# The wall-force identity and the effective field: comments in the margin

**Conventions.** A semiconductor of permittivity $\varepsilon$ fills $z>0$, and an infinite barrier stands at $z=0$. The elementary charge $e$ is positive, and $V(z)$ is the potential energy of an electron. The field is written $F(z)=V'(z)/e$. It points into the semiconductor when $F>0$, so the force $-eF$ drives an electron towards the wall.

Subband $i$ holds $n_i$ electrons per area, with $n_s=\sum_i n_i$. Its envelope $\psi_i$ is real, normalised and bound, and obeys

$$-\frac{\hbar^2}{2m_i}\psi_i''+V\psi_i=E_i\psi_i,\qquad \psi_i(0)=0 .$$

The mass $m_i$ along $z$ is independent of $z$ but may differ between subbands. The potential is the Hartree potential, without image or exchange-correlation terms. The depletion charge $-eN_{\rm dep}$ per area, with $N_{\rm dep}>0$, supplies a uniform field $eN_{\rm dep}/\varepsilon$ across the carriers; comment 6 drops this uniformity. The carrier density is $n(z)=\sum_i n_i\psi_i^2$.

The result to be built is

$$\sum_i n_i\frac{\hbar^2}{2m_i}|\psi_i'(0)|^2=\frac{e^2n_s}{\varepsilon}\left(N_{\rm dep}+\frac{n_s}{2}\right).$$

## Comment 1. At the step "multiply by $\psi'$ and integrate"

**Problem.** Show that each eigenstate satisfies $\frac{\hbar^2}{2m_i}|\psi_i'(0)|^2=\int_0^\infty V'\psi_i^2\,dz$. Check it on a half-oscillator and on a linear potential.

**Solution.** Drop the index and multiply the Schrödinger equation by $\psi'$. Two of the products are derivatives of squares:

$$-\frac{\hbar^2}{4m}\left(\psi'^2\right)'+\frac12(V-E)\left(\psi^2\right)'=0 .$$

Integrate from $0$ to $\infty$, the second term by parts:

$$\frac{\hbar^2}{4m}\psi'(0)^2+\frac12\Big[(V-E)\psi^2\Big]_0^\infty-\frac12\int_0^\infty V'\psi^2\,dz=0 .$$

The bracket vanishes at the wall because $\psi(0)=0$. At large $z$ the depletion field makes $V$ rise linearly, so $\psi$ and $\psi'$ decay faster than any exponential. The bracket and the upper limit of $\psi'^2$ therefore vanish too. Multiplication by 2 gives the claim.

*First check.* Set $\hbar=m=1$ and $V=z^2/2$. The lowest state that vanishes at the wall is $\psi=2\pi^{-1/4}z\,e^{-z^2/2}$, with $E=3/2$. Its slope at the wall is $2\pi^{-1/4}$, so the left side is $2/\sqrt\pi$. The right side is $\int_0^\infty z\,\psi^2dz=2/\sqrt\pi$.

*Second check.* For $V=eFz$ with constant $F$, the right side is $eF$ for each level. All levels of a linear well with the same mass thus share the wall slope $|\psi'(0)|^2=2meF/\hbar^2$, although their energies differ.

## Comment 2. At the words "wall force"

**Problem.** In a stationary state the mean of the total force is zero, yet $\int V'\psi^2dz$ above is not. Replace the hard wall by a step of height $U$ and identify the missing force.

**Solution.** Take $V=U$ for $z<0$ and $V(0^+)=0$, with the same mass on both sides. The derivative of the full potential contains $-U\delta(z)$. The condition of zero mean force then reads

$$\int_0^\infty V'\psi^2dz=U\psi(0)^2 .$$

The right side is the push of the step on the electron, directed into the semiconductor. Inside the barrier $\psi=\psi(0)e^{\kappa z}$ with $\hbar^2\kappa^2=2m(U-E)$, and continuity of the slope gives $\psi'(0)=\kappa\psi(0)$. Hence

$$U\psi(0)^2=\frac{U}{U-E}\,\frac{\hbar^2}{2m}\psi'(0)^2\;\longrightarrow\;\frac{\hbar^2}{2m}\psi'(0)^2\qquad(U\to\infty),$$

where $E$ and $\psi'(0)$ tend to their finite hard-wall values. The density at the wall goes to zero as $1/U$, but its product with $U$ stays finite. The slope term is therefore the force of the wall, and the potential $V$ on $z>0$ does not contain it.

## Comment 3. At the factor one half

**Problem.** Show that the density-weighted mean field is $\bar F=e(N_{\rm dep}+n_s/2)/\varepsilon$ for any shape of $n(z)$, and assemble the identity.

**Solution.** Let $Q(z)=\int_z^\infty n(z')\,dz'$ be the number of carriers per area deeper than $z$. It falls from $Q(0)=n_s$ to $Q(\infty)=0$. Beyond the carriers the field is $eN_{\rm dep}/\varepsilon$. Gauss's law, applied from there back to $z$, gives

$$F(z)=\frac{e}{\varepsilon}\left[N_{\rm dep}+Q(z)\right].$$

At the wall this is the interface field $F_s=e(N_{\rm dep}+n_s)/\varepsilon$. Since $n=-Q'$,

$$\int_0^\infty nF\,dz=\frac e\varepsilon\left[N_{\rm dep}n_s-\int_0^\infty Q'Q\,dz\right]=\frac{e}{\varepsilon}\left[N_{\rm dep}n_s+\frac{n_s^2}{2}\right].$$

Division by $n_s$ gives $\bar F$. No property of the envelopes other than their normalisation was used.

Now weight the result of comment 1 with $n_i$ and sum. The right side becomes $\int V'n\,dz=e\int nF\,dz$, so

$$\boxed{\sum_i n_i\frac{\hbar^2}{2m_i}|\psi_i'(0)|^2=e\,n_s\bar F=\frac{e^2n_s}{\varepsilon}\left(N_{\rm dep}+\frac{n_s}{2}\right)}$$

The occupations were arbitrary, so the identity holds for a thermal distribution over subbands as well as for a single filled one.

*Reading the half.* Let $F_b=eN_{\rm dep}/\varepsilon$ be the field behind the carriers. Then $\bar F=(F_s+F_b)/2$ and $en_s=\varepsilon(F_s-F_b)$. Their product is

$$e\,n_s\bar F=\frac{\varepsilon}{2}\left(F_s^2-F_b^2\right),$$

the difference of the electrostatic stresses on the two faces of the layer. The wall balances this difference.

## Comment 4. At the words "field on the carriers"

**Problem.** Does each subband feel $\bar F$? Express the mean field of subband $i$ through the overlaps of the densities. Evaluate it for the orthonormal model pair, with $x=bz$ and any $b>0$,

$$\psi_0^2\,dz=\tfrac12x^2e^{-x}dx,\qquad \psi_1^2\,dz=\tfrac32x^2\left(1-\tfrac x3\right)^2e^{-x}dx .$$

**Solution.** Let $S_j(z)=\int_z^\infty\psi_j^2\,dz'$ and $C_{ij}=\int_0^\infty\psi_i^2S_j\,dz$. The number $C_{ij}$ is the probability that an electron of subband $j$ lies deeper than an independent one of subband $i$. From $F(z)$ in comment 3,

$$\bar F_i=\frac e\varepsilon\Big[N_{\rm dep}+\sum_jn_jC_{ij}\Big].$$

Because $-(S_iS_j)'=\psi_i^2S_j+\psi_j^2S_i$, integration gives $C_{ij}+C_{ji}=1$ and in particular $C_{ii}=\tfrac12$. In the sum $\sum_{ij}n_in_jC_{ij}$ each pair thus contributes as if $C_{ij}$ were one half, and the total is $n_s^2/2$. The half belongs to this sum over the whole gas.

For the model pair the integrals are $C_{01}=21/32$ and $C_{10}=11/32$. Subtraction gives

$$\bar F_0-\bar F_1=\frac{5}{32}\,\frac{e\,n_s}{\varepsilon}.$$

The difference depends on the total density but not on how it is divided. Subband 0 of this pair feels a stronger field than subband 1, while the weighted mean remains $\bar F$.

## Comment 5. At the step "insert a trial function"

**Problem.** One subband of mass $m$ is filled. Minimise the Hartree energy over $b$ in $\psi=\sqrt{b^3/2}\;z\,e^{-bz/2}$ and compare the resulting wall slope with the identity.

**Solution.** The kinetic energy is $\frac{\hbar^2}{2m}\int\psi'^2dz=\hbar^2b^2/8m$. The mean depth is $\bar z=3/b$, which gives the depletion energy $3e^2N_{\rm dep}/\varepsilon b$ when $V(0)=0$. The carriers' own potential energy is

$$V_s(z)=\frac{e^2n_s}{\varepsilon}\int_0^zS\,dz',\qquad S=e^{-bz}\left(1+bz+\tfrac12b^2z^2\right).$$

Integration by parts turns its mean into $\frac{e^2n_s}{\varepsilon}\int_0^\infty S^2dz=\frac{33}{16}\frac{e^2n_s}{\varepsilon b}$. Half of this enters the energy per electron, since each pair is counted once:

$$\mathcal E(b)=\frac{\hbar^2b^2}{8m}+\frac{3e^2}{\varepsilon b}\left(N_{\rm dep}+\frac{11}{32}n_s\right).$$

The minimum lies at

$$b^3=\frac{12me^2}{\hbar^2\varepsilon}\left(N_{\rm dep}+\frac{11}{32}n_s\right).$$

The trial slope is $|\psi'(0)|^2=b^3/2$. The self-consistent solution has $|\psi'(0)|^2=2me\bar F/\hbar^2$ by the identity. Their ratio is

$$R=\frac{3\left(N_{\rm dep}+\frac{11}{32}n_s\right)}{N_{\rm dep}+\frac12n_s}=\frac{3\,N_{\rm dep}+\frac{33}{16}\cdot\frac{n_s}{2}}{N_{\rm dep}+\frac{n_s}{2}} .$$

The last form is a weighted average of $3$ and $33/16$, so $R$ lies between these values. The trial function overstates the squared wall slope by more than a factor of two.

The two halves of the proof separate here. The mean field of the trial density is still $\bar F$, because comment 3 holds for any density. The wall-force step fails, because comment 1 used the differential equation at each $z$. Minimising over $b$ makes the energy stationary under stretching, which yields the virial relation $2\langle T\rangle=\langle zV'\rangle$, where $T$ is the kinetic energy. It does not enforce the local equation.

## Comment 6. At the words "uniform depletion field"

**Problem.** Let the depletion charge consist of acceptors of constant density $N_A$ in $0<z<W$, so that $N_{\rm dep}=N_AW$. Take the carrier density beyond $W$ as zero. Find the mean field.

**Solution.** The acceptors deeper than $z$ number $N_{\rm dep}-N_Az$ per area. This replaces $N_{\rm dep}$ in $F(z)$, while the carrier part is unchanged. Averaging over the density gives

$$\bar F=\frac e\varepsilon\left[N_{\rm dep}+\frac{n_s}{2}-N_A\bar z\right],\qquad \bar z=\frac1{n_s}\int_0^\infty z\,n\,dz .$$

The interface field remains $e(N_{\rm dep}+n_s)/\varepsilon$, because all the charge lies behind the wall. The uniform-field result follows when $N_A\bar z$ is dropped. Relative to $N_{\rm dep}$ the dropped term is $\bar z/W$.

## Comment 7. At the application: a silicon MOSFET with reverse-biased substrate

**Problem.** An n-channel silicon MOSFET has a substrate reverse bias $V_B=$ 2 V. The gate holds the carrier density at $n_s=$ 5 × 10¹² cm⁻², with and without the bias. Find the mean field, the interface field and the force on the wall. Estimate the term dropped with the uniform depletion field.

**Model.** The relative permittivity of silicon is 11.7 (compiled value, Ioffe Institute, 300 K). The acceptor density is assumed to be $N_A=$ 10¹⁷ cm⁻³. The potential drop due to the depletion charge is assumed to be $\phi_0=$ 0.9 V without bias, and the reverse bias is assumed to add to it in full. For the wall slope, one filled subband with an assumed mass of 0.9 free-electron masses is taken. The numbers below belong to this model.

**Solution.** The acceptor field falls linearly from $eN_AW/\varepsilon$ to zero over the width $W$, so its drop is $eN_AW^2/2\varepsilon$. Setting this equal to $\phi_0+V_B$ gives

$$N_{\rm dep}=N_AW=\sqrt{\frac{2\varepsilon N_A(\phi_0+V_B)}{e}} .$$

The width under bias is 194 nm. The fields follow from comment 3:

| Quantity | No bias | With reverse bias |
|---|---|---|
| $N_{\rm dep}$ (cm⁻²) | 1.08 × 10¹² | 1.94 × 10¹² |
| mean field $\bar F$ (V/cm) | 5.53 × 10⁵ | 6.86 × 10⁵ |
| interface field $F_s$ (V/cm) | 9.40 × 10⁵ | 1.07 × 10⁶ |

At fixed $n_s$ both fields rise by the same amount, $e\,\Delta N_{\rm dep}/\varepsilon=$ 1.33 × 10⁵ V/cm. The relative rise is 24.0 percent for the mean field and 14.1 percent for the interface field. Their difference stays at $en_s/2\varepsilon=$ 3.87 × 10⁵ V/cm. Substituting $F_s$ for $\bar F$ under bias would overstate the mean force by 56.4 percent.

The force per area between the carriers and the wall is $en_s\bar F=$ 5.50 × 10⁵ Pa under bias. For the single subband the identity then fixes the squared wall slope without solving for the envelope:

$$|\psi'(0)|^2=\frac{2me\bar F}{\hbar^2}.$$

Its value is 1.62 nm⁻³. The trial function of comment 5 gives 4.01 nm⁻³ instead, larger by the factor $R=$ 2.47.

The trial function also supplies an estimate of the mean depth, $\bar z=3/b=$ 1.50 nm. With it, the term $N_A\bar z$ of comment 6 lowers the mean field by 0.338 percent. In this model the reverse bias thus enters the mean field through $N_{\rm dep}$ with full weight, while the carriers enter with half weight.

The interface field $F_s$ rises twice as steeply with $n_s$ as the mean field $\bar F$, whereas the reverse bias lifts both lines by the same amount. The two fields are plotted against the carrier density without bias and with $V_B=$ 2 V, for fixed $N_A=$ 10¹⁷ cm⁻³ and $\phi_0=$ 0.9 V. At each bias they start from the common value $eN_{\rm dep}/\varepsilon$ at $n_s=0$.

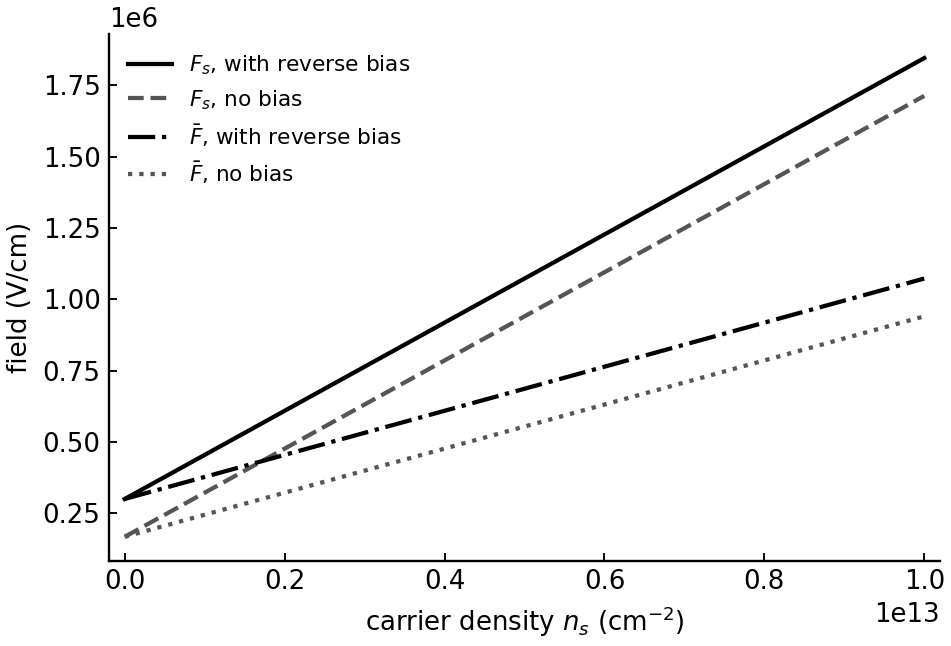

